\section*{Field noise at a clock transition of a bismuth donor, inferred from Ramsey contrasts}

\subsection*{Problem}

\paragraph{Model.} A bismuth donor in isotopically enriched silicon is modelled by an electron spin $S=1/2$ and a nuclear spin with the assumed value $I=4.5$. In a field $B$ along $z$,
\begin{equation}\label{eq:H}
H/\hbar=\gamma B S_z+A\,\mathbf{S}\cdot\mathbf{I}.
\end{equation}
The spin operators are dimensionless, $A>0$ is an unknown angular frequency, and $\gamma/2\pi=28$~GHz/T is assumed. The model has no nuclear Zeeman term and no host nuclear spins.

The residual donor spins nearby act through a field $b$ along $z$ that adds to $B$. This field is assumed constant during one Ramsey shot and Gaussian from shot to shot, with zero mean and an unknown variance $s^2$ that is the same at both bias fields used. Spin exchange with the neighbours and relaxation are left out. All inferred values are parameters of this model.

Levels are labelled $(\pm,m)$, where $m$ is the eigenvalue of $S_z+I_z$ and the sign marks the upper or lower level of that $m$. The transition between $(+,-1)$ and $(-,-2)$ has the angular frequency $\omega(B)$, with a minimum $\omega_c$ at the clock field $B_c$. For ideal pulses and a bias $B=B_c+\Delta$, the fringe contrast after a free evolution time $t$ is $C=|L(t)|$, where
\begin{equation}\label{eq:Ldef}
L(t)=\Bigl\langle \exp\bigl\{-i\,[\omega(B_c+\Delta+b)-\omega_c]\,t\bigr\}\Bigr\rangle
\end{equation}
and the brackets denote the average over $b$.

\paragraph{Data.} The following readings were made up for this exercise and are rounded as data are.

(a) The minimum frequency is $\omega_c/2\pi=(7.03\pm0.01)$~GHz.

(b) At $\Delta=0$ the contrasts are
\begin{center}
\begin{tabular}{lccccc}
$t_i$ (ms) & 100 & 200 & 400 & 800 & 1600 \\
$C_i$ & 0.82 & 0.63 & 0.47 & 0.34 & 0.24
\end{tabular}
\end{center}

(c) At $\Delta=6~\mu$T and $t_\Delta=200$~ms the contrast is $C_\Delta=0.26$.

Each contrast has the standard deviation $\sigma=0.01$, and all readings are independent. The offset $\Delta$ is counted from the field at which the minimum is observed. Times and offsets are taken as free of error, except in part 6.

\paragraph{Questions.}
\begin{enumerate}
\item From (a), find $A$, $B_c$ and the curvature $\kappa=\omega''(B_c)$.
\item Derive $L(t)$ with $\omega$ expanded to second order about $B_c$.
\item Find the parameter that (b) determines, with its error. Decide between a Gaussian decay and a power-law tail.
\item From (b) and (c), find $s$ and $\kappa$ without using the Hamiltonian, and propagate the errors.
\item Compare the two curvatures, and find $s$ from (a) and (b).
\item Find the bias caused by a field-setting error of $\eta=0.2~\mu$T, and bound the error of the second-order expansion.
\end{enumerate}

\subsection*{Solution}

Errors are standard deviations propagated to first order. The symbol $\epsilon_X$ denotes the standard deviation of $\ln X$, that is, the relative error of $X$.

\subsubsection*{1. Hyperfine constant, clock field and curvature}

The Hamiltonian \eqref{eq:H} conserves $m$. For $|m|\le4$ it couples the states $|\uparrow,m-\tfrac12\rangle$ and $|\downarrow,m+\tfrac12\rangle$, whose second entry is the nuclear projection. With $y=\gamma B/A$, the block in this basis is
\begin{equation}
\frac{H_m}{\hbar}=-\frac{A}{4}+\frac{A}{2}
\begin{pmatrix} y+m & \sqrt{25-m^2}\\ \sqrt{25-m^2} & -(y+m)\end{pmatrix}.
\end{equation}
Its eigenvalues are $-A/4\pm AR_m/2$, with $R_m=\sqrt{(y+m)^2+25-m^2}$. Writing $p=\sqrt{24}$ and $q=\sqrt{21}$, we obtain
\begin{equation}\label{eq:omega}
\omega=\frac{A}{2}\,(R_{-1}+R_{-2})
=\frac{A}{2}\Bigl[\sqrt{(y-1)^2+p^2}+\sqrt{(y-2)^2+q^2}\Bigr].
\end{equation}
Since $d^2R_m/dy^2=(25-m^2)/R_m^3$ is positive, a stationary point of $\omega$ is its unique minimum. The condition $\omega'=0$ reads $(y-1)/R_{-1}=(2-y)/R_{-2}$, which is equivalent to $(y-1)/p=(2-y)/q$. Hence
\begin{equation}
y_c=1+\frac{p}{p+q}=1.5167,\qquad
R_{-1}=\frac{pD}{p+q},\qquad R_{-2}=\frac{qD}{p+q},
\end{equation}
where $D=\sqrt{1+(p+q)^2}=9.5341$. The minimum frequency is $\omega_c=AD/2$, and the curvature is
\begin{equation}\label{eq:kappa}
\kappa=\frac{\gamma^2}{2A}\left(\frac{p^2}{R_{-1}^3}+\frac{q^2}{R_{-2}^3}\right)
=\frac{(p+q)^4}{4pqD^2}\,\frac{\gamma^2}{\omega_c}.
\end{equation}
Both $A=2\omega_c/D$ and $B_c=y_cA/\gamma$ are proportional to $\omega_c$, and $\kappa$ is inversely proportional to it. All three therefore carry the relative error $\epsilon_\omega=0.14\,\%$ of reading (a):
\begin{equation}
\begin{aligned}
A/2\pi&=(1.475\pm0.002)~\mathrm{GHz},\\
B_c&=(79.88\pm0.11)~\mathrm{mT},\\
\kappa_H&=(0.694\pm0.001)~\mathrm{s^{-1}\,\mu T^{-2}}.
\end{aligned}
\end{equation}
The subscript $H$ marks the curvature obtained from the Hamiltonian.

\subsubsection*{2. The coherence function}

To second order, $\omega-\omega_c=\kappa(\Delta+b)^2/2$. Introduce
\begin{equation}\label{eq:scales}
\tau=\frac{1}{\kappa s^2},\qquad x=\frac{t}{\tau},\qquad r=\frac{\Delta}{s},\qquad u=\frac{x^2}{1+x^2}.
\end{equation}
With the standard normal variable $\xi=b/s$, the average \eqref{eq:Ldef} becomes
\begin{equation}
L=e^{-ixr^2/2}\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt{2\pi}}\,
\exp\Bigl[-\tfrac12(1+ix)\,\xi^2-ixr\,\xi\Bigr].
\end{equation}
The coefficient $1+ix$ has a positive real part, so the Gaussian integral converges. It equals $(1+ix)^{-1/2}\exp[-x^2r^2/(2+2ix)]$, with the principal branch of the root. Combining the exponents gives
\begin{equation}\label{eq:L}
L=\frac{1}{\sqrt{1+ix}}\exp\left[-\frac{r^2}{2}\,\frac{ix}{1+ix}\right].
\end{equation}
The real part of $ix/(1+ix)$ is $u$, so the contrast is
\begin{equation}\label{eq:C}
C=(1+x^2)^{-1/4}\,e^{-r^2u/2}.
\end{equation}
At the clock field, $r=0$, this reduces to
\begin{equation}\label{eq:clock}
\boxed{\,|L(t)|=\bigl[1+(\kappa s^2t)^2\bigr]^{-1/4}\,}
\end{equation}
For $x\to0$, Eq.~\eqref{eq:C} gives $\ln C=-(1+2r^2)x^2/4+O(x^4)$. The term containing $r$ equals $-(\kappa\Delta)^2s^2t^2/2$, the Gaussian decay produced by the local slope $\omega'=\kappa\Delta$. For $x\to\infty$,
\begin{equation}\label{eq:tail}
C\simeq e^{-\Delta^2/2s^2}\,\sqrt{\tau/t}.
\end{equation}
The tail is a power law of exponent $-1/2$. An offset leaves the exponent unchanged and lowers the amplitude by a factor that depends on $\Delta/s$.

\subsubsection*{3. The decay at the clock field}

Equation \eqref{eq:clock} contains $\kappa$ and $s$ through the product $\kappa s^2$, so the readings (b) determine $\tau$ and cannot separate the two factors. Each reading gives an estimate
\begin{equation}\label{eq:taui}
\tau_i=\frac{t_i}{\sqrt{C_i^{-4}-1}}.
\end{equation}
Differentiating its logarithm with respect to $C_i$ gives the relative error
\begin{equation}\label{eq:epsi}
\epsilon_i=\sigma\,\frac{\partial\ln\tau_i}{\partial C_i}=\frac{2\sigma}{C_i\,(1-C_i^4)}.
\end{equation}
This error diverges for $C_i\to1$ and for $C_i\to0$. The denominator is largest at $C_i^4=1/5$, that is, at $t=2\tau$. The smallest error of a single reading is thus $\tfrac52\,5^{1/4}\sigma=3.74\,\%$.

The estimates are independent. Minimising $\chi^2=\sum_i(\ln\tau_i-\ln\tau)^2/\epsilon_i^2$ gives their weighted mean and its error:
\begin{equation}
\ln\tau=\epsilon_\tau^2\sum_i\frac{\ln\tau_i}{\epsilon_i^2},\qquad
\epsilon_\tau^{-2}=\sum_i\epsilon_i^{-2}.
\end{equation}
The table lists the single estimates, and its last column is Eq.~\eqref{eq:clock} evaluated with the mean.
\begin{center}
\begin{tabular}{ccccc}
$t_i$ (ms) & $C_i$ & $\tau_i$ (ms) & $\epsilon_i$ (\%) & fitted $C$ \\ \hline
100 & 0.82 & 90.8 & 4.5 & 0.817 \\
200 & 0.63 & 86.5 & 3.8 & 0.640 \\
400 & 0.47 & 90.6 & 4.5 & 0.468 \\
800 & 0.34 & 93.1 & 6.0 & 0.334 \\
1600 & 0.24 & 92.3 & 8.4 & 0.237
\end{tabular}
\end{center}
The result is
\begin{equation}
\tau=(89.7\pm1.9)~\mathrm{ms},\qquad \epsilon_\tau=2.2\,\%.
\end{equation}
The minimum $\chi^2=1.6$ lies below the expectation value 4 for five readings and one parameter, so the data are consistent with Eq.~\eqref{eq:clock}.

A Gaussian decay through the first reading would have $C(t)=C_1^{(t/t_1)^2}$. At 400~ms it predicts 0.042, against the reading 0.47; the difference exceeds $30\sigma$, and the Gaussian is rejected. The last two readings give the logarithmic slope
\begin{equation}
\frac{\ln(C_5/C_4)}{\ln(t_5/t_4)}\pm\frac{\sigma\sqrt{C_4^{-2}+C_5^{-2}}}{\ln(t_5/t_4)}
=-0.50\pm0.07,
\end{equation}
which agrees within its error with the exponent $-1/2$ of Eq.~\eqref{eq:tail}.

The readings (b) are compared in the figure with Eq.~\eqref{eq:clock} for the fitted $\tau=89.7$~ms and with the Gaussian decay through the first reading, on a logarithmic time axis. The Gaussian already falls well below the second reading, while the fitted curve follows all five. From $t=400$~ms on, the fitted curve lies within $\sigma$ of its power-law asymptote $\sqrt{\tau/t}$.

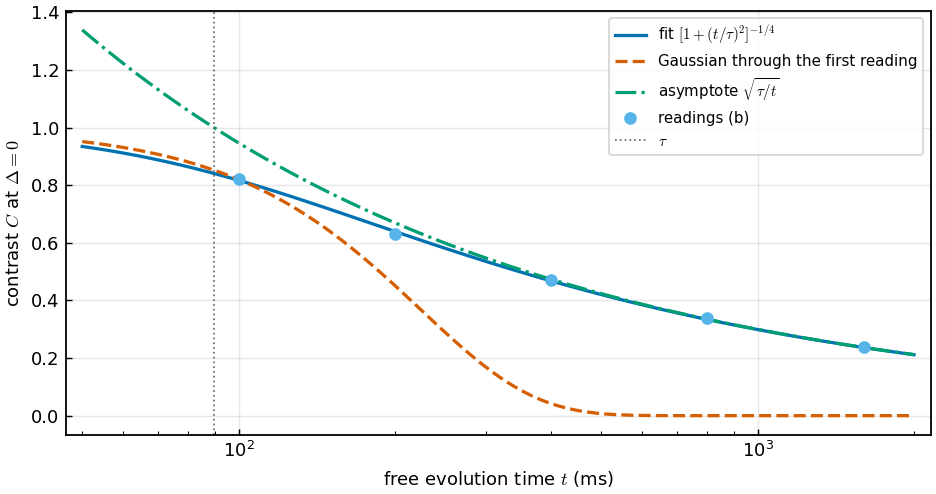

\subsubsection*{4. Separating noise and curvature}

The known offset supplies a field scale against which $s$ is measured. At $t_\Delta$ the fitted $\tau$ gives $x=2.23$, $u=0.833$ and a contrast at the clock field of $C_0=(1+x^2)^{-1/4}=0.640$. By Eq.~\eqref{eq:C}, the extra attenuation is
\begin{equation}
G\equiv\ln\frac{C_0}{C_\Delta}=\frac{\Delta^2u}{2s^2},
\end{equation}
and reading (c) gives $G=0.900$. For $0<C_\Delta<C_0$ this equation has one positive solution for $s$. With the subscript $D$ for values obtained from the decays,
\begin{equation}\label{eq:inverse}
s_D=|\Delta|\sqrt{\frac{u}{2G}},\qquad \kappa_D=\frac{1}{\tau s_D^2}.
\end{equation}

The independent inputs are $\tau$ and $C_\Delta$, and $\tau$ enters both $u$ and $G$. From the definitions \eqref{eq:scales},
\begin{equation}
\delta\ln u=-2(1-u)\,\delta\ln\tau,\qquad
\delta G=\frac{u}{2}\,\delta\ln\tau-\frac{\delta C_\Delta}{C_\Delta}.
\end{equation}
Inserting these into $\delta\ln s_D=\tfrac12\delta\ln u-\delta G/2G$ and $\delta\ln\kappa_D=-\delta\ln\tau-2\,\delta\ln s_D$ yields
\begin{equation}\label{eq:sens}
\begin{aligned}
\delta\ln s_D&=-a\,\delta\ln\tau+\frac{\delta C_\Delta}{2GC_\Delta},\\
\delta\ln\kappa_D&=(2a-1)\,\delta\ln\tau-\frac{\delta C_\Delta}{GC_\Delta},
\end{aligned}
\end{equation}
where $a=1-u+u/(4G)=0.399$. The variances of the independent terms add:
\begin{equation}
\epsilon_s^2=a^2\epsilon_\tau^2+\left(\frac{\sigma}{2GC_\Delta}\right)^2,\qquad
\epsilon_\kappa^2=(2a-1)^2\epsilon_\tau^2+\left(\frac{\sigma}{GC_\Delta}\right)^2.
\end{equation}
This gives $\epsilon_s=2.3\,\%$ and $\epsilon_\kappa=4.3\,\%$, so that
\begin{equation}
\begin{aligned}
s_D&=(4.08\pm0.09)~\mu\mathrm{T},\\
\kappa_D&=(0.670\pm0.029)~\mathrm{s^{-1}\,\mu T^{-2}}.
\end{aligned}
\end{equation}
In both variances the term from $C_\Delta$ is the larger. At fixed $t_\Delta$ its square root is proportional to $e^G/G$, because $C_\Delta=C_0e^{-G}$. It is therefore smallest for an offset that makes $G=1$.

By Eq.~\eqref{eq:sens}, $\ln s_D$ and $\ln\tau$ have the covariance $-a\epsilon_\tau^2$ and the correlation coefficient $-a\epsilon_\tau/\epsilon_s=-0.37$. Treating them as independent would give $\sqrt{\epsilon_\tau^2+4\epsilon_s^2}=5.1\,\%$ for the curvature, which overstates its error.

\subsubsection*{5. Consistency and the noise amplitude}

The curvature $\kappa_H$ comes from reading (a), and $\kappa_D$ from readings (b) and (c), so the two are independent. Their normalised difference is
\begin{equation}
\frac{\ln(\kappa_D/\kappa_H)}{\sqrt{\epsilon_\kappa^2+\epsilon_\omega^2}}=-0.82.
\end{equation}
They agree within one standard deviation. Using $\kappa_H$ in the definition of $\tau$ gives
\begin{equation}\label{eq:sH}
s_H=\frac{1}{\sqrt{\kappa_H\tau}}=(4.01\pm0.04)~\mu\mathrm{T}.
\end{equation}
Its relative error, $\tfrac12\sqrt{\epsilon_\tau^2+\epsilon_\omega^2}=1.1\,\%$, is smaller than that of $s_D$.

At the clock field the contrast falls to $1/e$ at $t=\tau\sqrt{e^4-1}=0.66$~s. A transition with the constant slope $\gamma$ in the same noise has $L=\langle e^{-i\gamma bt}\rangle=e^{-\gamma^2s^2t^2/2}$, which reaches $1/e$ at $t=\sqrt2/(\gamma s_H)=2.0~\mu$s.

\subsubsection*{6. Systematic errors}

\paragraph{Field setting.} Let the true offsets be $\eta$ in (b) and $\Delta+\eta$ in (c). By Eq.~\eqref{eq:C}, each $\ln C_i$ changes by $-u_i\eta^2/2s^2$, where $u_i$ is the value of $u$ at $t_i$. Equation \eqref{eq:clock} gives $\partial\ln C/\partial\ln\tau=u/2$. To first order in $\eta^2/s^2$, every estimate \eqref{eq:taui} therefore shifts by the same amount, and
\begin{equation}
\delta\ln\tau=-\frac{\eta^2}{s^2},\qquad \delta\ln s_H=\frac{\eta^2}{2s^2}.
\end{equation}
To this order the curve keeps its shape, with $s^2$ replaced by $s^2+\eta^2$, so the goodness of fit in part 3 cannot reveal the offset. For $\eta=0.2~\mu$T the bias of $s_H$ is $0.12\,\%$, below its statistical error.

Reading (c) responds at first order, because $G$ is proportional to $(\Delta+\eta)^2$ while Eq.~\eqref{eq:inverse} is evaluated with $\Delta$:
\begin{equation}
\delta\ln s_D=-\frac{\eta}{\Delta},\qquad \delta\ln\kappa_D=\frac{2\eta}{\Delta}.
\end{equation}
The bias of $\kappa_D$ is $6.7\,\%$, above its statistical error. It stays below that error if $|\eta|<\epsilon_\kappa|\Delta|/2=0.13~\mu$T.

\paragraph{Truncation.} The third derivative of $R_m$ is $-3(25-m^2)(y+m)/R_m^5$. Since $|y+m|\le R_m$ and $R_m^2\ge25-m^2$, its magnitude is at most $3/(25-m^2)$. Equation \eqref{eq:omega} then gives, at every field,
\begin{equation}
|\omega'''|\le M=\frac{3\gamma^3}{2A^2}\left(\frac{1}{p^2}+\frac{1}{q^2}\right).
\end{equation}
By Taylor's theorem the phase omitted in part 2 is at most $Mt|\Delta+b|^3/6$. Two unit phasors differ by no more than the difference of their phases, and Jensen's inequality gives $\langle|X|^3\rangle\le\langle X^4\rangle^{3/4}$. With the fourth moment of the Gaussian variable $X=\Delta+b$, the error of Eq.~\eqref{eq:L} obeys
\begin{equation}
|\delta L|\le\frac{Mt}{6}\bigl(\Delta^4+6\Delta^2s^2+3s^4\bigr)^{3/4}.
\end{equation}
With $s=s_H$, the bound is $0.033\,\sigma$ at the longest time in (b) and $0.018\,\sigma$ for reading (c). The second-order expansion thus changes every contrast used in the inference by less than a tenth of its standard deviation.